\paragraph{Signs.}
Hole traps lie in one plane of a gate dielectric, at a distance $x>0$ from its interface with the channel of a p-channel transistor. Let $q>0$ be the elementary charge and $F$ the uniform field between the interface and the trap plane, counted positive when it points towards the gate. Energies are electron energies, measured from a band edge of the dielectric at the interface. On this scale an exchange of the channel material moves the channel Fermi level $E_F$ against the trap levels. The electrostatic potential at the traps lies $Fx$ below that at the interface, so a level with the zero-field value $E$ lies at $E+qFx$. A trap holds a hole when it has given up its electron, and a level above $E_F$ favours this state. A higher field therefore charges the traps, and a higher Fermi level discharges them.

\paragraph{Two statements with different premises.}
For levels distributed normally with mean $\mu$ and standard deviation $\sigma$, the first statement gives the charged fraction as
\begin{equation}\label{eq:phi}
P=\Phi\!\left(\frac{\mu+qFx-E_F}{\sigma}\right),
\end{equation}
where $\Phi$ is the standard normal distribution function. The second says that raising $E_F$ by $\delta$ permits, at equal $P$, a field higher by
\begin{equation}\label{eq:gain}
\Delta F=\frac{\delta}{qx}.
\end{equation}
Both rest on four premises. Each trap has two charge states and is in equilibrium with the channel at the temperature $T$. The traps act on one another through the mean field alone. They share one depth. The exchange of the channel leaves their levels and depth unchanged. Equation~\eqref{eq:phi} needs in addition the limit $kT/\sigma\to0$, with $k$ the Boltzmann constant. Equation~\eqref{eq:gain} needs neither this limit nor the normal distribution, as the following models show.

\paragraph{One level already gives the gain.}
Define $E$ as the free energy of the neutral trap minus that of the charged trap at zero field, so that lattice relaxation and degeneracy factors are contained in it. Moving the electron from the trap into the channel costs the free energy $E_F-E-qFx$. The neutral and charged states thus have the statistical weights $1$ and $e^u$, and the probability of the charged state is
\begin{equation}\label{eq:f}
f(u)=\frac{1}{1+e^{-u}},\qquad u=\frac{E+qFx-E_F}{kT}.
\end{equation}
Put $E=\mu$ and prescribe $f=P$ with $0<P<1$. The field that produces this charging is
\begin{equation}\label{eq:one}
F=\frac{1}{qx}\left[E_F-\mu+kT\ln\frac{P}{1-P}\right].
\end{equation}
The logarithm does not contain $E_F$. It cancels in the difference between two channels, which leaves Eq.~\eqref{eq:gain}.

\paragraph{Two levels make the smallest band with a width.}
Take two traps at the same depth with the levels $\mu+\sigma$ and $\mu-\sigma$. This pair has the mean $\mu$ and the standard deviation $\sigma$. Introduce
\begin{equation}\label{eq:w}
w=\mu+qFx-E_F,\qquad y=e^{w/kT},\qquad s=\frac{\sigma}{kT},\qquad C=\cosh s,
\end{equation}
so that $w$ is the height of the band centre above the Fermi level. The mean of the two occupations is
\begin{equation}\label{eq:two}
P=\frac12\left[\frac{ye^{s}}{1+ye^{s}}+\frac{ye^{-s}}{1+ye^{-s}}\right]
=\frac{y^2+Cy}{1+2Cy+y^2}.
\end{equation}
The last denominator is the partition function of the pair: the weight is $1$ for no hole, $ye^{\pm s}$ for one hole and $y^2$ for two. At prescribed $P$, Eq.~\eqref{eq:two} becomes the quadratic
\begin{equation}
(1-P)\,y^2+(1-2P)\,C\,y-P=0.
\end{equation}
The product of its roots is $-P/(1-P)$, which is negative, so one root is positive. This root and the corresponding field are
\begin{equation}\label{eq:root}
y_P=\frac{2P}{(1-2P)C+\sqrt{(1-2P)^2C^2+4P(1-P)}},
\end{equation}
\begin{equation}\label{eq:Ftwo}
F=\frac{E_F-\mu+kT\ln y_P}{qx}.
\end{equation}
Width, temperature and prescribed fraction all sit in the term $kT\ln y_P$. They set the field that each channel tolerates, and they drop out of the difference between the two fields, which is again Eq.~\eqref{eq:gain}.

\paragraph{What carries over to any band.}
Let the deviations $\eta=E-\mu$ have a normalised density $g(\eta)$. Averaging Eq.~\eqref{eq:f} gives
\begin{equation}\label{eq:G}
P=G(w)=\int_{-\infty}^{\infty}g(\eta)\,f\!\left(\frac{w+\eta}{kT}\right)d\eta .
\end{equation}
Since $f'=f(1-f)>0$, the function $G$ rises strictly from $0$ to $1$ at any $T>0$. Each $P$ therefore belongs to a single value $w_P$, and
\begin{equation}\label{eq:general}
F=\frac{E_F-\mu+w_P}{qx}.
\end{equation}
Equations~\eqref{eq:one} and \eqref{eq:Ftwo} are the cases $w_P=kT\ln[P/(1-P)]$ and $w_P=kT\ln y_P$. Under the four premises Eq.~\eqref{eq:gain} is thus exact for every $g$: raising the Fermi level translates the whole curve $P(F)$ along the field axis without changing its shape.

\paragraph{Where the normal distribution function comes from.}
The function $f$ is itself the distribution function of a random variable $\lambda$, whose density $f'(\lambda)$ is even and has the variance $\pi^2/3$. Equation~\eqref{eq:G} is then the probability that $\eta>kT\lambda-w$ for independent $\eta$ and $\lambda$. For normal $g$, averaging first over $\eta$ gives
\begin{equation}\label{eq:conv}
G(w)=\int_{-\infty}^{\infty}f'(\lambda)\,\Phi\!\left(\frac{w-kT\lambda}{\sigma}\right)d\lambda .
\end{equation}
For $kT/\sigma\to0$ this becomes Eq.~\eqref{eq:phi}, which also rises strictly with $w$ and so obeys Eq.~\eqref{eq:general}. To bound the difference at finite temperature, expand $\Phi$ to first order in $\lambda$ with the Lagrange remainder. The linear term averages to zero, and $|\Phi''|$ has its maximum $1/\sqrt{2\pi e}$ at the arguments $\pm1$. Hence
\begin{equation}\label{eq:bound}
\left|G(w)-\Phi\!\left(\frac{w}{\sigma}\right)\right|\le\frac{\pi^2}{6\sqrt{2\pi e}}\left(\frac{kT}{\sigma}\right)^2 .
\end{equation}

\paragraph{Numbers for a model SiGe channel.}
Compare a silicon reference channel with a SiGe channel of germanium fraction 0.25, at $T=$ 400 K and a prescribed charged fraction $P=$ 0.01. Assume that the Fermi level rises by 0.8 eV per unit germanium fraction, so that $\delta=$ 0.20 eV. Assume further a depth $x=$ 0.8 nm, a width $\sigma=$ 0.15 eV and a distance $E_F-\mu=$ 0.7 eV in the reference channel. All numerical results belong to this model and its assumed parameters.

The table gives $w_P$ in eV and the fields of Eq.~\eqref{eq:general} in V/nm. Its last column is the factor $R=P/G(w_P-\delta)$ by which the charged fraction falls if the channel is exchanged while the field keeps its reference value. In the third row $G$ is replaced by its limit $\Phi(w/\sigma)$; in the fourth, Eq.~\eqref{eq:G} is inverted numerically.

\begin{center}
\begin{tabular}{lccccc}
\hline
Levels & $w_P$ & $F$ (Si) & $F$ (SiGe) & $\Delta F$ & $R$\\
\hline
One level & -0.158 & 0.677 & 0.927 & 0.250 & 328\\
Two levels & -0.284 & 0.520 & 0.770 & 0.250 & 324\\
Normal, Eq.~\eqref{eq:phi} & -0.349 & 0.439 & 0.689 & 0.250 & 79.2\\
Normal, Eq.~\eqref{eq:G} & -0.379 & 0.401 & 0.651 & 0.250 & 46.9\\
\hline
\end{tabular}
\end{center}

The four rows differ in the tolerated field and share the gain $\delta/(qx)=$ 0.250 V/nm. The reduction at fixed field depends on the distribution: it is larger for the single level than for the normal band. A known gain and a known $\delta$ therefore determine the depth, while the gain carries no information on the width.

The plot below shows $P(F)$ in both channels for the single level, Eq.~\eqref{eq:f}, and for the normal band of width $\sigma=$ 0.15 eV, Eq.~\eqref{eq:G}, at $T=$ 400 K and $x=$ 0.8 nm. Each SiGe curve is its silicon counterpart moved by the same 0.250 V/nm along the field axis, and the crossings with the line $P=$ 0.01 are the tolerated fields of the table. Below this line the curves of the single level are steeper, so the same translation gives a larger reduction $R$ at fixed field.

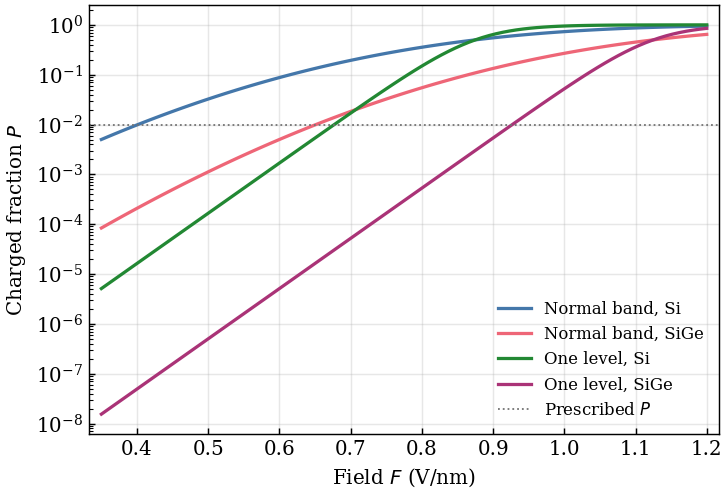

The bound~\eqref{eq:bound} is absolute, and its value here, 0.0210, exceeds the prescribed fraction itself. At the field for which Eq.~\eqref{eq:phi} gives 0.01, the finite-temperature fraction is 0.0160. This discrepancy lowers the tolerated field of both channels by the same 0.037 V/nm and leaves the gain unchanged.

\paragraph{Two depths remove the common translation.}
Give up the common depth, and place two traps with the same level $\mu$ at $x_1<x_2$. Restoring both occupations $f_1$ and $f_2$ would require the field to rise by $\delta/(qx_1)$ and by $\delta/(qx_2)$ at once. Their mean $P=(f_1+f_2)/2$ can still be held fixed. The condition $dP=0$ reads $\sum_i f_i(1-f_i)(qx_i\,dF-dE_F)=0$, or
\begin{equation}\label{eq:xbar}
\frac{dF}{dE_F}=\frac{1}{q\bar x},\qquad
\bar x=\frac{\sum_i x_i\,f_i(1-f_i)}{\sum_i f_i(1-f_i)} .
\end{equation}
The weights are positive, so $x_1<\bar x<x_2$, and integration over $E_F$ gives, for $\delta>0$,
\begin{equation}
\frac{\delta}{qx_2}<\Delta F<\frac{\delta}{qx_1}.
\end{equation}
At $P=1/2$ the identity $f(u)+f(-u)=1$ requires the two arguments $u$ to be opposite. Then $F=2(E_F-\mu)/[q(x_1+x_2)]$, and the gain is set by the mean depth. For assumed depths of 0.6 nm and 1.0 nm it is 0.250 V/nm. At $P=$ 0.01 the deeper trap dominates the weights, with $\bar x=$ 0.9994 nm in the reference channel, and the gain is 0.200 V/nm. With more than one depth the gain thus depends on the prescribed fraction.

\paragraph{A band offset is not yet a shift of the Fermi level.}
Return to a single depth. The quantity $\delta$ compares the Fermi levels in the two operating states, and these have different fields and hence different hole densities. Model the holes as a sheet with one subband of mass $m$ and density of states $D=m/(\pi\hbar^2)$, whose edge follows the local potential rigidly and lies at $E_v$ at zero field. Take the filling law of a degenerate gas: the density $p$ is $D$ times the distance from $E_F$ up to the edge. With no other charge in the semiconductor, Gauss's law gives $qp=\varepsilon F$, where $\varepsilon$ is the permittivity of the dielectric.

Allow also for a charge-free cap of thickness $d_c$ and permittivity $\varepsilon_c$ between the holes and the dielectric, with $x$ still measured from the dielectric's surface. The field in the cap is $\varepsilon F/\varepsilon_c$, and it lowers the subband edge on the chosen energy scale. Therefore
\begin{equation}
E_F=E_v-qF\,\frac{\varepsilon d_c}{\varepsilon_c}-\frac{\varepsilon F}{qD},
\end{equation}
\begin{equation}
w=\mu-E_v+qF\ell,\qquad \ell=x+\frac{\varepsilon}{q^2D}+\frac{\varepsilon d_c}{\varepsilon_c}.
\end{equation}
Let the reference channel have the length $\ell$ and the field $F$, and let the new channel have the length $\ell'$ and an edge higher by $\Delta_v$. Equal $w$ requires $q(F+\Delta F)\ell'=qF\ell+\Delta_v$, so
\begin{equation}\label{eq:cap}
\Delta F=\frac{\Delta_v-qF(\ell'-\ell)}{q\ell'} .
\end{equation}
Equation~\eqref{eq:gain} continues to hold, with $\delta$ the resulting shift of the Fermi level.

For numbers, reinterpret the assumed 0.20 eV as $\Delta_v$. Assume $m=$ 0.3 electron masses in both channels and a relative permittivity of 4 for the dielectric, and keep the uncapped reference at the operating point of the last table row. Then $\ell=$ 0.976 nm. Without a cap the gain is 0.205 V/nm, which corresponds to $\delta=$ 0.164 eV. With an assumed cap of thickness 1 nm and relative permittivity 12 on the SiGe channel, $\ell'=$ 1.31 nm and the gain falls to 0.051 V/nm. It vanishes when the potential drop across the cap uses up the offset, at $d_c=\Delta_v\varepsilon_c/(qF\varepsilon)=$ 1.50 nm.

\paragraph{Field gain and voltage gain.}
Return to the uncapped comparison at prescribed $\delta$, with a homogeneous dielectric of thickness $d$ and $N$ traps per area. The trapped charge adds $qNP/\varepsilon$ to the field between the trap plane and the gate. Since $F$ was defined on the channel side, Eq.~\eqref{eq:general} is unaffected, and the potential drop across the dielectric is
\begin{equation}
V_{\mathrm{ox}}=Fd+\frac{qNP\,(d-x)}{\varepsilon}.
\end{equation}
Let $E_G$ be the Fermi level of the gate at $V_{\mathrm{ox}}=0$, taken to be the same for both channels. The gate voltage relative to the channel obeys $-V_G=V_{\mathrm{ox}}+(E_G-E_F)/q$. At equal $P$ the trapped-charge term cancels between the two devices, and
\begin{equation}
\Delta V_{\mathrm{ox}}=\frac{\delta}{q}\,\frac{d}{x},\qquad
\Delta(-V_G)=\frac{\delta}{q}\left(\frac{d}{x}-1\right).
\end{equation}
The two differ by the change $\delta/q$ of the contact potential. For assumed values $d=$ 2 nm and $N=$ 10¹³ cm$^{-2}$, the trapped-charge term is 5.4 mV in both devices. The drop across the dielectric may rise by 0.50 V, and the gate may be driven 0.30 V more negative.

\paragraph{Equal charging does not fix the charging time.}
Let one trap capture holes at the constant rate $k_c$ and emit them at the constant rate $k_e$. Its occupation $n$ obeys $dn/dt=k_c(1-n)-k_en$. Agreement of the stationary state with Eq.~\eqref{eq:f} requires $k_c/k_e=e^u$, and the solution is
\begin{equation}
n(t)=f(u)+\bigl[n(0)-f(u)\bigr]\,e^{-(k_c+k_e)t}.
\end{equation}
The field increase~\eqref{eq:gain} restores $u$, and with it the ratio of the rates and the final occupation. It places no condition on their sum. The two channels give the same transient, and so the same time to reach a given charge, if the sum of the rates and the initial occupation also agree for each trap.